# The permittivity of a mesh edge that crosses an interface

A mesh edge runs along the $x$ axis from node L at $x=0$ to node R at $x=h$. A plane interface normal to the edge cuts it into a length $h_1$ next to L and a length $h_2=h-h_1$ next to R. The potential $\varphi$ depends on $x$ alone, and in SI units

$$E=-\frac{d\varphi}{dx},\qquad D=\varepsilon E,\qquad \frac{dD}{dx}=\rho .$$

The field $E$ and the displacement flux per unit area $D$ count as positive from L to R. The density $\rho$ excludes polarisation charge. The static permittivity is $\varepsilon=\kappa\varepsilon_0$; for a crystal it means the diagonal component along $x$.

We use four premises.

1. Both materials are linear, with constant positive permittivities: $\varepsilon_1$ on the left and $\varepsilon_2$ on the right.
2. The interface has no dipole layer, so $\varphi$ is continuous.
3. The edge contains no volume charge.
4. The interface carries no sheet charge. Problem 6 lifts this premise.

## Problem 1. What stays constant along the edge?

Find how $D$, $E$ and $\varphi$ vary between the nodes.

**Solution.** By premise 3, $dD/dx=0$ inside each material. The flux therefore has one value $D_1$ on the left and one value $D_2$ on the right.

> **Predict.** Which quantity crosses the interface unchanged, $E$ or $D$?

Integrate Gauss's law over a thin slab that encloses the interface. For a sheet charge $\sigma$ per unit area this gives

$$D_2-D_1=\sigma. \tag{1}$$

Premise 4 sets $\sigma=0$, so a single value $D$ holds along the whole edge. The two fields are

$$E_1=\frac{D}{\varepsilon_1},\qquad E_2=\frac{D}{\varepsilon_2}.$$

The potential consists of two straight pieces, and the steeper one lies in the material of lower permittivity.

## Problem 2. One permittivity for the edge

Find the permittivity $\varepsilon_s$ for which the two-point formula

$$D=\varepsilon_s\,\frac{\varphi_L-\varphi_R}{h}$$

gives the flux of Problem 1.

**Solution.** The potential falls by $E_1h_1$ across the first piece and by $E_2h_2$ across the second. By premise 2 there is no further step between them.

> **Predict.** When the two drops are added, does $\varepsilon$ or $1/\varepsilon$ get averaged over the length?

Define the inverse capacitances per unit area

$$s_1=\frac{h_1}{\varepsilon_1},\qquad s_2=\frac{h_2}{\varepsilon_2},\qquad s=s_1+s_2 .$$

The sum of the drops is $\varphi_L-\varphi_R=Ds_1+Ds_2=Ds$. Comparison with the two-point formula gives $\varepsilon_s=h/s$, the **series permittivity**:

$$\boxed{\;\varepsilon_s=\frac{h_1+h_2}{h_1/\varepsilon_1+h_2/\varepsilon_2}\;} \tag{2}$$

No expansion in $h$ was made, so under premises 1 to 4 this flux is exact for an edge of any length.

With the fraction $\theta=h_1/h$, equation (2) reads

$$\frac1{\varepsilon_s}=\frac{\theta}{\varepsilon_1}+\frac{1-\theta}{\varepsilon_2}.$$

It is the reciprocal that is averaged. Hence $\varepsilon_s$ lies between $\varepsilon_1$ and $\varepsilon_2$, and it tends to $\varepsilon_1$ as $h_2\to0$.

## Problem 3. The potential at the interface

Insert an extra node on the interface, find its potential $\varphi_I$, and then eliminate it.

**Solution.** Each of the two new edges lies in one material. Equality of their fluxes requires

$$\frac{\varphi_L-\varphi_I}{s_1}=\frac{\varphi_I-\varphi_R}{s_2},$$

and therefore

$$\varphi_I=\frac{s_2\varphi_L+s_1\varphi_R}{s}. \tag{3}$$

> **Predict.** Does the extra node change the flux between L and R?

It does not. Equation (3) gives $\varphi_L-\varphi_I=(\varphi_L-\varphi_R)s_1/s$, so the flux is again $(\varphi_L-\varphi_R)/s$. Using $\varepsilon_s$ is equivalent to placing a node on the interface and eliminating it.

Straight-line interpolation between L and R would give $\varphi_{\rm lin}=\varphi_L-\theta(\varphi_L-\varphi_R)$. Since $s_1/s=\theta\varepsilon_s/\varepsilon_1$, its error is

$$\varphi_{\rm lin}-\varphi_I=\theta\left(\frac{\varepsilon_s}{\varepsilon_1}-1\right)(\varphi_L-\varphi_R). \tag{4}$$

## Problem 4. What a straight-line potential does to the flux

Force the potential to be one straight line from L to R, average the resulting flux over the edge, and compare with equation (2).

**Solution.** The field is now $(\varphi_L-\varphi_R)/h$ in both materials. The average flux has the two-point form, with the arithmetic mean

$$\varepsilon_a=\theta\varepsilon_1+(1-\theta)\varepsilon_2$$

in place of $\varepsilon_s$. The local flux jumps at the interface by $(\varepsilon_2-\varepsilon_1)(\varphi_L-\varphi_R)/h$. By equation (1), such a jump needs a sheet charge, which premise 4 excludes.

> **Predict.** Does the sign of $\varepsilon_a-\varepsilon_s$ depend on which material has the larger permittivity?

Multiply $\varepsilon_a$ by $1/\varepsilon_s$:

$$\frac{\varepsilon_a}{\varepsilon_s}=\theta^2+(1-\theta)^2+\theta(1-\theta)\left(\frac{\varepsilon_1}{\varepsilon_2}+\frac{\varepsilon_2}{\varepsilon_1}\right).$$

With $\theta^2+(1-\theta)^2=1-2\theta(1-\theta)$ this becomes

$$\frac{\varepsilon_a}{\varepsilon_s}=1+\theta(1-\theta)\,\frac{(\varepsilon_1-\varepsilon_2)^2}{\varepsilon_1\varepsilon_2}. \tag{5}$$

For $0<\theta<1$ and unequal permittivities, the arithmetic mean overstates the magnitude of the flux, whichever material has the larger permittivity. The ratio contains no $h$, so shortening the edge at fixed $\theta$ leaves it unchanged.

## Problem 5. From one edge to a whole mesh

Two layers of thicknesses $t_1$ and $t_2$ satisfy premises 1 to 4. They lie between electrodes at potentials $V$ on the left and $0$ on the right. A mesh has nodes $x_0<x_1<\dots<x_N$, with the end nodes on the electrodes, and the interface cuts one edge. Find the capacitance per unit area that the mesh gives with $\varepsilon_s$ and with $\varepsilon_a$ on that edge.

**Solution.** Write $u_j$ for the mesh potential at node $j$, and $\varepsilon_{j+1/2}$ for the permittivity of the edge from $j$ to $j+1$. The box method imposes Gauss's law at each interior node:

$$D_{j+1/2}-D_{j-1/2}=Q_j,\qquad D_{j+1/2}=\varepsilon_{j+1/2}\,\frac{u_j-u_{j+1}}{x_{j+1}-x_j}. \tag{6}$$

Here $Q_j$ is the charge per unit area assigned to the node. All $Q_j$ vanish in this problem, so all edges carry the same flux $D$. Adding their potential drops gives

$$V=D\sum_{j=0}^{N-1}\frac{x_{j+1}-x_j}{\varepsilon_{j+1/2}} .$$

> **Predict.** With $\varepsilon_s$ on the cut edge, does this sum depend on where the nodes are?

Each term then equals $\int dx/\varepsilon$ over its edge. For any placement of the nodes the sum is

$$S=\frac{t_1}{\varepsilon_1}+\frac{t_2}{\varepsilon_2},$$

and the capacitance per unit area is $C=D/V=1/S$. The partial sums give $u_j=V-D\int_{x_0}^{x_j}dx/\varepsilon$, which is the continuous solution at every node.

With $\varepsilon_a$, the sum falls short by $\delta=h/\varepsilon_s-h/\varepsilon_a$, where $h$ is the length of the cut edge. Equation (5) gives $\delta$, and with it the error of the mesh capacitance $C_a=1/(S-\delta)$:

$$\delta=h\,\frac{\theta(1-\theta)(\varepsilon_1-\varepsilon_2)^2}{\varepsilon_a\,\varepsilon_1\varepsilon_2},\qquad \frac{C_a}{C}-1=\frac{\delta}{S-\delta}. \tag{7}$$

At fixed $\theta$, this one edge causes an error of first order in $h$. To bound it for any $\theta$, use the identity

$$\varepsilon_a-\theta(1-\theta)\left(\sqrt{\varepsilon_1}+\sqrt{\varepsilon_2}\right)^2=\left[\theta\sqrt{\varepsilon_1}-(1-\theta)\sqrt{\varepsilon_2}\right]^2 .$$

The right side is non-negative, so $\theta(1-\theta)/\varepsilon_a\le(\sqrt{\varepsilon_1}+\sqrt{\varepsilon_2})^{-2}$ and

$$\delta\le h\left(\frac1{\sqrt{\varepsilon_1}}-\frac1{\sqrt{\varepsilon_2}}\right)^2. \tag{8}$$

Equality holds at $\theta=\sqrt{\varepsilon_2}/(\sqrt{\varepsilon_1}+\sqrt{\varepsilon_2})$.

## Problem 6. A charged interface

Keep premises 1 to 3 and put a fixed sheet charge $\sigma$ on the interface. Take L and R to be interior nodes. How must equation (6) be set up to reproduce the nodal potentials?

**Solution.** The drops add to $\varphi_L-\varphi_R=D_1s_1+D_2s_2$, while equation (1) gives $D_2=D_1+\sigma$.

> **Predict.** Does the charge alter the edge permittivity, the right side of equation (6), or both?

Solving the two relations gives

$$D_1=\frac{\varphi_L-\varphi_R}{s}-\frac{s_2}{s}\,\sigma,\qquad D_2=\frac{\varphi_L-\varphi_R}{s}+\frac{s_1}{s}\,\sigma .$$

The coefficient of the potential difference is still $1/s=\varepsilon_s/h$. The flux leaving L is $D_1$, and the flux reaching R is $D_2$. Moving the terms in $\sigma$ to the right sides of the two node balances gives

$$Q_L=\frac{s_2}{s}\,\sigma,\qquad Q_R=\frac{s_1}{s}\,\sigma, \tag{9}$$

which add up to $\sigma$.

The continuous solution satisfies equation (6) with these charges and with $\varepsilon_s$ on the cut edge. The mesh solution is unique, because the difference of two solutions solves Problem 5 with $V=0$ and therefore vanishes. The two thus agree at every node. Finally, $\varphi_I=\varphi_L-D_1s_1$ extends equation (3) to

$$\varphi_I=\frac{s_2\varphi_L+s_1\varphi_R+\sigma s_1s_2}{s}. \tag{10}$$

## Problem 7. A model of Al₂O₃ on InGaAs

An oxide of thickness 4 nm represents the Al₂O₃, with an assumed relative permittivity $\kappa_1$ = 8. Beneath it, a layer of thickness 8 nm represents the InGaAs, with an assumed $\kappa_2$ = 14. Both layers are taken to satisfy premises 1 to 4, so the semiconductor holds neither carriers nor ionised dopants. All results below belong to this model.

The gate, at $x_0=0$, has an electrostatic potential $V$ = 0.3 V relative to an electrode behind the semiconductor. The mesh has four equal edges.

- **(a)** Find the permittivity of the cut edge.
- **(b)** Find the potentials, fields and capacitance.
- **(c)** Follow the error of the arithmetic mean as the mesh is refined.
- **(d)** Add an assumed positive interface charge of 10¹² elementary charges per cm².
- **(e)** Repeat the comparison of the two means for an uncharged stack whose oxide is corundum with its $c$ axis along the edge.

**Solution (a).** The edges have length $h$ = 3 nm. The interface lies between nodes 1 and 2, with $h_1$ = 1 nm and $h_2$ = 2 nm. Equation (2) gives $\kappa_s=\varepsilon_s/\varepsilon_0$ = 11.2, whereas the arithmetic mean is $\kappa_a$ = 12.

**(b)** Multiplying equation (6) by $h/\varepsilon_0$ gives

$$\begin{pmatrix}\kappa_1+\kappa_s&-\kappa_s&0\\-\kappa_s&\kappa_s+\kappa_2&-\kappa_2\\0&-\kappa_2&2\kappa_2\end{pmatrix}\begin{pmatrix}u_1\\u_2\\u_3\end{pmatrix}=\begin{pmatrix}\kappa_1V\\0\\0\end{pmatrix}+\frac{h}{\varepsilon_0}\begin{pmatrix}Q_1\\Q_2\\0\end{pmatrix}.$$

We solve this with $Q_1=Q_2=0$, first as written and then with $\kappa_a$ in place of $\kappa_s$.

| Node | Continuous solution (mV) | Mesh with $\kappa_s$ (mV) | Mesh with $\kappa_a$ (mV) |
|---|---|---|---|
| 1 | 195.0 | 195.0 | 193.2 |
| 2 | 120.0 | 120.0 | 122.0 |
| 3 | 60.0 | 60.0 | 61.0 |

The series permittivity gives $C$ = 0.00826 F/m². The field is 35 mV/nm in the oxide and 20 mV/nm in the semiconductor. Equation (3) puts the interface at 160.0 mV. By equation (4), straight-line interpolation would put it 10.0 mV higher, even with correct nodal values.

**(c)** Apply equation (7) to meshes of 4, 8, 16 and 32 equal edges.

> **Predict.** Does halving $h$ halve $\delta$?

| Edges | $h$ (nm) | $\theta$ | $\varepsilon_0\delta$ (nm) | $C_a/C-1$ (%) |
|---|---|---|---|---|
| 4 | 3 | 0.333 | 0.0179 | 1.69 |
| 8 | 1.50 | 0.667 | 0.0107 | 1.01 |
| 16 | 0.750 | 0.333 | 0.00446 | 0.418 |
| 32 | 0.375 | 0.667 | 0.00268 | 0.251 |

A single halving does not halve $\delta$, because it also changes $\theta$. Two halvings restore $\theta$ in this stack and divide $\delta$ by 4. Every row obeys equation (8), which here limits $\varepsilon_0\delta/h$ to 0.00745. With $\varepsilon_s$, the capacitance error is zero on all four meshes, by Problem 5.

The shortfall per edge length, $\varepsilon_0\delta/h$, is plotted against $\theta$ for the arithmetic mean with $\kappa_1$ = 8 and $\kappa_2$ = 14. It vanishes at $\theta=0$ and $\theta=1$, where a node lies on the interface, and touches the bound (8) at $\theta$ = 0.569. Successive halvings alternate between two points of this one curve, at heights of 0.00595 for 4 and 16 edges and 0.00714 for 8 and 32 edges.

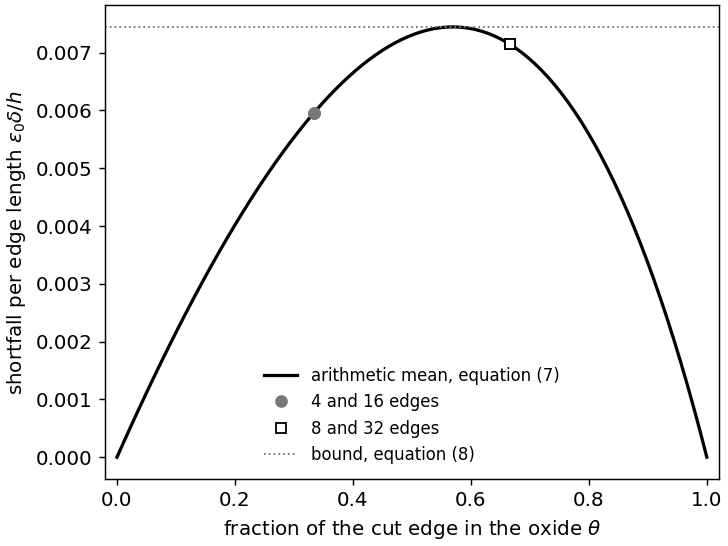

**(d)** Return to four edges. Sharing the charge by straight-line weights would give node 1 the fraction $h_2/h$ = 0.667.

> **Predict.** Is the fraction from equation (9) larger or smaller?

It is smaller: $s_2/s$ = 0.533. Since $\kappa_1<\kappa_2$, each unit length of oxide contributes more to $s$ than a unit length of semiconductor does.

With the charges (9), the matrix equation gives $u_1$ = 231.2 mV and $u_2$ = 156.2 mV. Equation (10) then gives $\varphi_I$ = 208.3 mV.

As a check, apply equation (10) to the whole stack as a single edge. The charge raises the interface potential by $\sigma t_1t_2/(\varepsilon_1\varepsilon_2S)$ = 48.3 mV, which equals the rise from part (b).

**(e)** The compiled static relative permittivity of corundum parallel to $c$ is 11.614 (Stokey 2021; temperature not stated). We use it for $\kappa_1$ and keep the assumed $\kappa_2$ and the four edges.

> **Predict.** Does the error of the arithmetic mean grow or shrink?

It shrinks, because $\kappa_1$ is now closer to $\kappa_2$ and equation (7) contains the square of their difference. The cut edge has $\kappa_s$ = 13.10 and $\kappa_a$ = 13.20. The arithmetic mean overstates the capacitance by 0.193 %, while the series permittivity gives the capacitance of the continuous model, 0.00967 F/m².